# Why does a symmetric grating encoder ignore height, and where does the period p/(2mN) come from?

**Question.** A wafer stage is measured with a two-dimensional grating of period $p$ on a low-expansion glass plate. In the encoder head, one beam is diffracted into order $+m$ and another into order $-m$. Each beam meets the grating $N$ times before the two interfere. I'm told that the signal repeats every $p/(2mN)$ of sideways motion and that pure height motion drops out. But lifting the grating changes both optical paths, so why doesn't the signal change? And what has to be symmetric for this to work?

---

**Answer.** Height does change the phase of each beam. It changes both by the same amount, and the detector responds to the difference. Sideways motion shifts the two phases in opposite directions, once per diffraction, which gives the factor $2N$. Here is the derivation.

## Premises and conventions

- The head is fixed. The plate is displaced without rotation by $\mathbf D=(X,Y,Z)$, with $z$ pointing from the grating to the head. $\mathbf D$ is treated as constant while the light passes through.
- The grating is periodic along $x$ and $y$ with the same period $p$, and is treated as unbounded. Set $G=2\pi/p$.
- The light is monochromatic, with wavelength $\lambda$ in the uniform medium between head and grating, and $k_0=2\pi/\lambda$. Waves are written $e^{i(\mathbf k\cdot\mathbf r-\omega t)}$, and each beam is a plane wave.
- The head optics are linear. At each encounter with the grating, one chosen propagating order is kept.
- In the $x$-reading head, the plus arm uses order $(+m,0)$ at all $N$ encounters and the minus arm uses $(-m,0)$, where $m$ is a positive integer. These signs refer to the fixed $x$ axis, not to the direction of the beam.
- The arms are symmetric: at each encounter, the wave vectors of one arm are the mirror images of those of the other under $x\to-x$.

## Step 1: one diffraction at a displaced grating

With the plate at its reference position, let the incident wave be $\mathbf a\,e^{i\mathbf k_{\rm in}\cdot\mathbf r}$. The chosen order is then

$$
\mathsf R\,\mathbf a\,e^{i\mathbf k_{\rm out}\cdot\mathbf r},
$$

where the matrix $\mathsf R$ contains the diffraction efficiency, the polarization change and a constant phase.

Now displace the plate by $\mathbf D$. Measured from the displaced plate, position is $\mathbf r'=\mathbf r-\mathbf D$, and the same incident wave reads

$$
\mathbf a\,e^{i\mathbf k_{\rm in}\cdot\mathbf r}
=\left(\mathbf a\,e^{i\mathbf k_{\rm in}\cdot\mathbf D}\right)e^{i\mathbf k_{\rm in}\cdot\mathbf r'} .
$$

In these coordinates the plate is at its reference position, so the earlier response applies with the amplitude in brackets:

$$
\mathsf R\,\mathbf a\,e^{i\mathbf k_{\rm in}\cdot\mathbf D}\,e^{i\mathbf k_{\rm out}\cdot(\mathbf r-\mathbf D)}
= e^{-i\mathbf q\cdot\mathbf D}\;\mathsf R\,\mathbf a\,e^{i\mathbf k_{\rm out}\cdot\mathbf r},
\qquad \mathbf q=\mathbf k_{\rm out}-\mathbf k_{\rm in}.
$$

The displacement therefore multiplies the diffracted wave by $e^{-i\mathbf q\cdot\mathbf D}$ and leaves its direction unchanged.

Periodicity fixes the in-plane part of $\mathbf q$: order $(\pm m,0)$ adds $\pm mG$ along $x$ and nothing along $y$. The vertical part follows from $|\mathbf k|=k_0$. The incident wave travels down and the diffracted wave travels up, so

$$
\mathbf q_\pm=\left(\pm mG,\;0,\;w_{\rm in}+w_{\rm out}\right),
\qquad w=\sqrt{k_0^2-k_x^2-k_y^2}.
$$

## Step 2: N diffractions in one arm

Between encounters, the beam passes through fixed optics. Its direction does not depend on $\mathbf D$, so these optics multiply its amplitude by a fixed matrix. The factors $e^{-i\mathbf q\cdot\mathbf D}$ are scalars and can be moved past all the matrices. At the detector the two arms are

$$
\mathbf A_\pm=\mathbf C_\pm\,e^{-i\mathbf Q_\pm\cdot\mathbf D},
\qquad \mathbf Q_\pm=\sum_{j=1}^{N}\mathbf q_{\pm,j},
$$

with $\mathbf C_\pm$ independent of $\mathbf D$. Adding the components gives

$$
\mathbf Q_\pm\cdot\mathbf D=\pm N m G\,X+S_\pm Z,
\qquad S_\pm=\sum_{j=1}^{N}\left(w_{\rm in}+w_{\rm out}\right)_{\pm,j}.
$$

Every term in $S_\pm$ is positive, so each arm by itself is sensitive to height.

## Step 3: interference

The detected intensity is proportional to

$$
|\mathbf A_++\mathbf A_-|^2=|\mathbf C_+|^2+|\mathbf C_-|^2+2\,{\rm Re}\left[\mathbf C_-^{*}\cdot\mathbf C_+\,e^{-i\Phi}\right],
$$

$$
\Phi=(\mathbf Q_+-\mathbf Q_-)\cdot\mathbf D=2NmG\,X+(S_+-S_-)Z .
$$

Now use the symmetry. The mirror operation $x\to-x$ reverses $k_x$ and keeps $k_y$. Since $w$ contains $k_x^2$, each $w$ in the plus arm equals its partner in the minus arm. Hence $S_+=S_-$, and

$$
\boxed{\;\Phi=\frac{4\pi mN}{p}\,X\;}
$$

for any $Y$ and $Z$.

Let $\mathbf C_-^{*}\cdot\mathbf C_+\neq0$, meaning that the arms share a polarization component, and call its phase $\delta$. The interference term is then proportional to $\cos(\Phi-\delta)$. It repeats when $\Phi$ advances by $2\pi$, so the signal period is

$$
\boxed{\;\Lambda=\frac{p}{2mN}\;}
$$

The wavelength has dropped out. The $y$-reading head uses orders $(0,\pm m)$. Exchanging $x$ and $y$ throughout gives $\Phi_y=4\pi mN\,Y/p$, independent of $X$ and $Z$.

The signs of the orders matter. If an arm used $+m$ at one encounter and $-m$ at the next, those two contributions to $Q_x$ would cancel instead of adding.

## Step 4: a head with N = 2

Send a beam straight down. After the first diffraction, the plus arm has $k_x=+mG$. A cube-corner retroreflector in the head reverses the whole wave vector, so the beam comes back with $k_x=-mG$. Order $+m$ then brings it to $k_x=0$, and it leaves straight up. The minus arm does the mirror image. Both arms leave parallel to each other, ready to interfere.

In terms of wave vectors, $\mathbf k_{\rm in,2}=-\mathbf k_{\rm out,1}$ and $\mathbf k_{\rm out,2}=-\mathbf k_{\rm in,1}$, so

$$
\mathbf q_2=-\mathbf k_{\rm in,1}+\mathbf k_{\rm out,1}=\mathbf q_1 .
$$

The second encounter repeats the phase of the first, which doubles the sensitivity. With $s=m\lambda/p<1$, the height phase of either arm is

$$
S_\pm Z=2k_0\left(1+\sqrt{1-s^2}\right)Z .
$$

## Step 5: what happens if the symmetry is broken

Keep the plate level, but tip the incoming beam in the $xz$ plane so that its $k_x$ is $k_0u$. The first diffraction gives $k_x=k_0(u\pm s)$, and the relation $\mathbf q_2=\mathbf q_1$ still holds. Therefore

$$
\Phi=4k_0s\,X+2k_0\left[\sqrt{1-(s+u)^2}-\sqrt{1-(s-u)^2}\right]Z .
$$

The head converts phase to position by dividing by $4k_0s=8\pi m/p$, so it reports

$$
X_{\rm read}=X+\frac{\sqrt{1-(s+u)^2}-\sqrt{1-(s-u)^2}}{2s}\,Z .
$$

To first order in $u$, the difference of the square roots is $-2us/\sqrt{1-s^2}$, and

$$
X_{\rm read}\simeq X-\frac{u}{\sqrt{1-s^2}}\,Z .
$$

So the cancellation of height rests on the symmetry of the two paths. The sensitivity to $X$ does not change with $u$, because it comes from the in-plane orders alone.

## Step 6: where the glass plate enters

The period $p$ is the ruler. Suppose the plate is uniformly warmer by $\Delta T$ than at calibration and has linear expansion coefficient $\alpha$. Its period is then $p(1+\alpha\Delta T)$. If the head still converts phase with the old $p$, a true travel $L$ at that steady temperature is reported as $L/(1+\alpha\Delta T)$. The shortfall is

$$
\Delta L=\frac{\alpha\,\Delta T}{1+\alpha\,\Delta T}\,L .
$$

A small $\alpha$ keeps this scale error small. It is separate from the cancellation of height.

## Numerical illustration

Take a model plate with $p=$ 1000 nm in both directions, read at $\lambda=$ 780 nm by two heads of the kind in Step 4, with $m=1$ and $N=2$. Then $s=$ 0.780, which is below 1, so the first orders propagate. The signal period is

$$\Lambda=\frac{p}{4},$$

or 250 nm.

Step 3 is illustrated here by the phases of the two arms and their difference $\Phi$ as the plate is lifted, with $X=$ 60 nm, $p=$ 1000 nm, $\lambda=$ 780 nm, $m=1$ and $N=2$ held fixed and the beam at normal incidence. Both arm phases rise with $Z$ along parallel lines, while their difference stays at 1.51 rad.

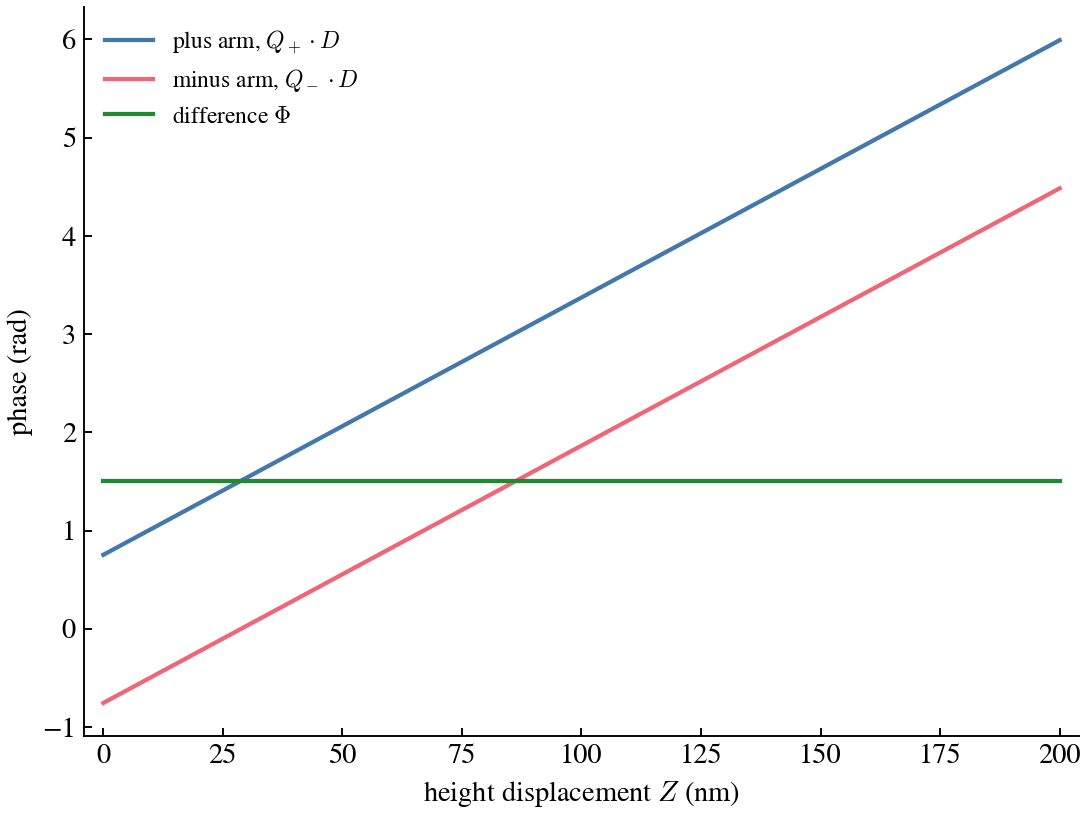

Displace the plate by $X=$ 60 nm, $Y=$ 35 nm and $Z=$ 200 nm:

| Quantity | Value |
|---|---|
| Phase of the $x$ signal, $8\pi X/p$ | 1.51 rad |
| Phase of the $y$ signal, $8\pi Y/p$ | 0.880 rad |
| Height phase in each arm, $S_\pm Z$ | 5.24 rad |
| Height phase left in either signal | 0 |

Next, let the beam of the $x$ head be tipped by an assumed $u=$ 0.0001. The same height change then shifts the $x$ reading by −0.0320 nm.

Finally, give the plate an assumed expansion coefficient of 2 × 10⁻⁸ K⁻¹ and a uniform temperature offset of 0.05 K. Over a travel of 300 mm, the reading falls short by 0.300 nm. For these model values, the thermal scale error is larger in size than the height error from the tipped beam. With the beam restored to normal incidence, the height error vanishes and the thermal error remains.